# The Demkov model of charge transfer without a curve crossing

## Problem 1. Locating the transition

**Lecturer:** An electron is bound to one or the other of two atomic cores a distance $R$ apart. Represent the two arrangements by orthonormal diabatic states $|1\rangle$ and $|2\rangle$ with no derivative coupling between them, and let the nuclei follow one prescribed classical path $R(t)$. The column $c$ of amplitudes $c_1,c_2$ obeys $i\hbar\dot c=Hc$, with

$$H=\begin{pmatrix}-\Delta/2&V\\ V&\Delta/2\end{pmatrix},\qquad V=H_{12}=Ae^{-\alpha R}.$$

The energy defect $\Delta>0$ is constant, $\alpha>0$ and $A>\Delta/2$. Find the adiabatic states and the distance at which their coupling is largest.

### Solution

**Student:** The eigenvalues are $\pm W$, with $W=\sqrt{\Delta^2/4+V^2}$. The gap falls steadily towards $\Delta$ as $R$ grows, so there is no avoided crossing. Why should any distance be special?

**Lecturer:** Because the eigenvectors turn. Define $\theta$ between $0$ and $\pi/4$ by $\tan2\theta=V/(\Delta/2)$. The states with energies $-W$ and $+W$ are

$$|-\rangle=\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,\qquad |+\rangle=\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .$$

For $V\ll\Delta$ they are $|1\rangle$ and $|2\rangle$, with the electron on one core. For $V\gg\Delta$ they are $(|1\rangle\mp|2\rangle)/\sqrt2$, with the electron shared.

Since $H$ is diagonal in this basis, the two adiabatic amplitudes are connected through $\dot R\,\langle+|\partial_R|-\rangle$. Write $V=(\Delta/2)\,e^{-\alpha(R-R_c)}$ and differentiate $\theta=\frac12\arctan e^{-\alpha(R-R_c)}$:

$$\langle+|\partial_R|-\rangle=-\frac{d\theta}{dR}=\frac{\alpha}{4}\,\operatorname{sech}\alpha(R-R_c),\qquad R_c=\frac1\alpha\ln\frac{A}{\Delta/2}.$$

The non-adiabatic coupling peaks at $R_c$, where $H_{12}=\Delta/2$. Its full width at half maximum is $(2/\alpha)\operatorname{arcosh}2$.

## Problem 2. Solving the incoming leg

**Lecturer:** Let the nuclei approach from infinity at constant radial speed, $\dot R=-v$, with the system initially in $|1\rangle$. Find $c_1$ and $c_2$ in terms of

$$z=\frac{V}{\hbar\alpha v},\qquad \delta=\frac{\Delta}{2\hbar\alpha v}.$$

### Solution

**Student:** The variable $z$ starts from zero and grows as $\dot z=\alpha vz$. With a prime for $d/dz$, the equations become

$$izc_1'=-\delta c_1+zc_2,\qquad izc_2'=zc_1+\delta c_2 .$$

The first gives $c_2=ic_1'+\delta c_1/z$, and inserting that in the second leaves

$$c_1''+\left(1+\frac{\delta^2+i\delta}{z^2}\right)c_1=0 .$$

But the coefficient is complex. How can that lead to Bessel's equation?

**Lecturer:** Through a complex order. Putting $c_1=\sqrt z\,f(z)$ gives $z^2f''+zf'+(z^2-\nu^2)f=0$ with $\nu^2=\frac14-\delta^2-i\delta$. Choose the root

$$\nu=-\tfrac12+i\delta .$$

**Student:** Then $J_\nu$ and $J_{-\nu}$ both solve it. What allows you to discard one?

**Lecturer:** The initial condition. For small $z$, $J_\nu(z)\simeq(z/2)^\nu/\Gamma(\nu+1)$. The choice $J_{-\nu}$ gives $c_1\propto z^{1-i\delta}$, which vanishes as $z\to0$, and $c_2\propto z^{-i\delta}$, which keeps a finite modulus. That solution starts in $|2\rangle$, so we keep $J_\nu$. The recurrence $J_\nu'-(\nu/z)J_\nu=-J_{\nu+1}$ then supplies $c_2$:

$$c_1=N\sqrt z\,J_{-1/2+i\delta}(z),\qquad c_2=-iN\sqrt z\,J_{1/2+i\delta}(z).$$

As $z\to0$, $c_2$ vanishes and $|c_1|^2\to2\,|N/\Gamma(\frac12+i\delta)|^2$, where $N$ is taken real and positive. The reflection formula gives $|\Gamma(\frac12+i\delta)|^2=\pi/\cosh\pi\delta$, so

$$N^2=\frac{\pi}{2\cosh\pi\delta}.$$

## Problem 3. The single-pass probability

**Lecturer:** Assume that the uniform approach continues until $z\gg1+\delta^2$. Find the probability $p$ that the system, which entered on the lower adiabatic curve, is then on the upper one.

### Solution

**Student:** The coupling cannot exceed $A$, so you are not free to make $z$ as large as you like.

**Lecturer:** The premise therefore requires $A\gg\hbar\alpha v(1+\delta^2)$. Because $1+\delta^2\ge2\delta$, it also implies $V\gg\Delta$, so the adiabatic amplitudes are $c_\pm=(c_1\pm c_2)/\sqrt2$.

Under the same premise we may use the large-argument form $J_\nu(z)\simeq\sqrt{2/\pi z}\,\cos(z-\nu\pi/2-\pi/4)$. With $w=z-i\pi\delta/2$ it gives

$$c_1\simeq\frac{\cos w}{\sqrt{\cosh\pi\delta}},\qquad c_2\simeq\frac{-i\sin w}{\sqrt{\cosh\pi\delta}},$$

and hence

$$c_\pm\simeq\frac{e^{\mp iz}\,e^{\mp\pi\delta/2}}{\sqrt{2\cosh\pi\delta}} .$$

The moduli no longer depend on $z$, and the upper state has the population

$$\boxed{p=\frac{e^{-\pi\delta}}{2\cosh\pi\delta}=\frac{1}{1+\exp\left(\pi\Delta/\hbar\alpha v\right)}}$$

**Student:** The strength $A$ has dropped out. How can a transition probability be independent of the coupling that causes it?

**Lecturer:** Multiplying $A$ by a constant shifts $R_c$ and leaves the shape of the peak in Problem 1 unchanged. At constant speed, that merely shifts the time at which the peak is passed.

**Student:** Then is $p$ the probability that the electron has changed cores?

**Lecturer:** No, that probability is

$$|c_2|^2\simeq\frac12-\frac{\cos2z}{2\cosh\pi\delta},$$

which keeps oscillating while the cores are close. The quantity $p$ refers to the adiabatic states. For $\delta\gg1$ it reduces to $e^{-2\pi\delta}$, and the system follows the lower curve. For $\delta\to0$ it tends to $1/2$, the weight of $|1\rangle$ in each of the two shared states.

## Problem 4. The complete collision

**Lecturer:** Let the path be symmetric about its turning point at $t=0$. Keep the uniform motion until $z\gg1+\delta^2$, and on the remaining inner part drop $\Delta$ beside $V$. Find the charge-transfer probability $P$ and its average over the phase gathered during the collision.

### Solution

**Student:** To end in $|2\rangle$, the system must change adiabatic curves on the way in or on the way out, but not both. That gives $P=2p(1-p)$.

**Lecturer:** Those two routes reach the same final state, so their amplitudes must be added. On the inner part $c_+$ and $c_-$ are uncoupled and gather the phase factors $\exp(\mp i\int V\,dt/\hbar)$. On the uniform part $z=\int_{-\infty}^tV\,dt'/\hbar$, so the factors $e^{\mp iz}$ have the same form. At the turning point, therefore,

$$c_+=\sqrt p\,e^{-i\Phi/2},\qquad c_-=\sqrt{1-p}\,e^{i\Phi/2},\qquad \Phi=\frac1\hbar\int_{-\infty}^{\infty}V\,dt .$$

**Student:** The outgoing leg starts with both states occupied. Don't we have to solve the equations again?

**Lecturer:** Symmetry supplies that leg. Let $U$ be the propagator in the diabatic basis from a time long before the collision to $t=0$. It is unitary, and its determinant is 1 because $H$ is traceless, so

$$U=\begin{pmatrix}a&-b^*\\ b&a^*\end{pmatrix}.$$

Here $a=(c_++c_-)/\sqrt2$ and $b=(c_+-c_-)/\sqrt2$, up to a common phase that cancels in $a^*b$.

Each short step $e^{-iH\,dt/\hbar}$ is a symmetric matrix. The outgoing leg consists of the same steps in reverse order, so its propagator is the transpose $U^T$. The whole collision is described by $S=U^TU$, and

$$S_{21}=a^*b-b^*a=2i\operatorname{Im}(c_-^*c_+)=-2i\sqrt{p(1-p)}\,\sin\Phi .$$

Since $4p(1-p)=\operatorname{sech}^2\pi\delta$,

$$P=|S_{21}|^2=\operatorname{sech}^2\!\left(\frac{\pi\Delta}{2\hbar\alpha v}\right)\sin^2\Phi .$$

**Student:** So where does my sum of probabilities come in?

**Lecturer:** Take an ensemble of collisions with the same $\delta$ and with $\Phi$ distributed uniformly modulo $\pi$. The mean of $\sin^2\Phi$ is $1/2$, and your expression is the phase average:

$$\boxed{\bar P=2p(1-p)=\frac12\operatorname{sech}^2\!\left(\frac{\pi\Delta}{2\hbar\alpha v}\right)}$$

The matrix $S$ is symmetric, so $P$ and $\bar P$ are the same whichever of the two states is the entrance channel.

## Problem 5. A model of O⁺ + H

**Lecturer:** Treat the reaction $\mathrm{O^++H\to O+H^+}$ in an oxygen–hydrogen process plasma as a two-state model with an accidental near resonance, meaning a small defect that no symmetry imposes. Assume $\Delta$ = 20 meV, $A$ = 10 eV and $\alpha$ = 1.5 Å⁻¹ as model parameters, and take masses of 16 amu and 1 amu.

For head-on collisions at centre-of-mass energies $E$ of 2, 5 and 10 eV, find $p$ and $\bar P$. Compare with a second model that has a larger assumed defect of 200 meV, and bound the departure of $\bar P$ from its resonant value.

### Solution

**Student:** The coupling peaks at $R_c$ = 4.61 Å, with a full width of 1.76 Å. The reduced mass is $\mu$ = 0.941 amu, and in a head-on collision the radial speed is $v=\sqrt{2E/\mu}$. But you cannot hold that speed constant once the potential energy is comparable to $E$.

**Lecturer:** Uniform motion adds the premise $W\ll E$ on the stretch where $p$ is established. Together with Problem 3, we need a range of $V$ that lies well above $\hbar\alpha v(1+\delta^2)$ and well below both $E$ and $A$. The table gives the two energy ratios along with the probabilities.

| $E$ (eV) | $v$ (km/s) | $E/\hbar\alpha v$ | $A/\hbar\alpha v$ | $p$ | $\bar P$ | $\bar P$, larger defect |
|---|---|---|---|---|---|---|
| 2 | 20.3 | 10.0 | 50.0 | 0.422 | 0.488 | 0.0793 |
| 5 | 32.0 | 15.8 | 31.6 | 0.450 | 0.495 | 0.212 |
| 10 | 45.3 | 22.4 | 22.4 | 0.465 | 0.498 | 0.316 |

**Student:** Those ratios are finite, and $p$ was derived as a limit. Has the population settled while $V$ is still below $E$?

**Lecturer:** Test the near-resonant model at the lowest energy, where $\delta$ = 0.0500. At $V=E/5$ we have $z$ = 2.00. Project the Bessel solution of Problem 2 onto $|+\rangle$, using $\tan2\theta=z/\delta$. The result is $|c_1\sin\theta+c_2\cos\theta|^2$ = 0.421, which differs by 0.3 percent from the limit $p$ = 0.422. Under the premises of Problem 4, the inner part of the path enters $P$ through $\Phi$, which the average removes.

**Student:** The defect is not zero, though. What decides whether it counts as small?

**Lecturer:** The size of $\pi\delta$ decides. Inserting $v=\sqrt{2E/\mu}$ gives

$$(\pi\delta)^2=\frac{E_*}{E},\qquad E_*=\frac{\pi^2\mu\Delta^2}{8\hbar^2\alpha^2},\qquad \bar P=\frac12\operatorname{sech}^2\sqrt{\frac{E_*}{E}} .$$

At resonance $\bar P=1/2$. Since $\tanh x<x$ for $x>0$, the fractional shortfall from that value obeys

$$1-2\bar P=\tanh^2\sqrt{\frac{E_*}{E}}<\frac{E_*}{E}.$$

The model with the larger defect has $E_*$ = 4.94 eV, inside our range of energies, and at 2 eV its $\bar P$ is smaller than that of the near-resonant model by a factor of 6.15. The near-resonant model of O⁺ + H has $E_*$ = 49.4 meV, so at all three energies its phase-averaged transfer probability falls short of the resonant value $1/2$ by less than 2.5 percent.

The plot below shows $\bar P$ against $E$ for the defects $\Delta$ = 20 meV and 200 meV, with $\alpha$ = 1.5 Å⁻¹ and $\mu$ = 0.941 amu held fixed. The near-resonant model has $E\gg E_*$ throughout and stays close to $1/2$. With the larger defect, transfer is strongly suppressed at the lowest energies, reaches $\bar P$ = 0.21 at $E=E_*$, and approaches the resonant value only well above that energy.

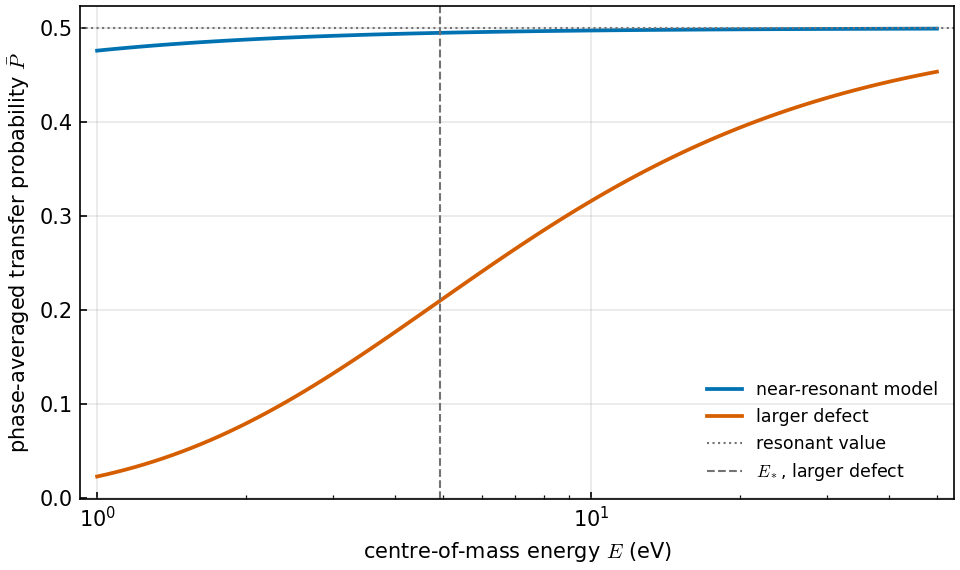

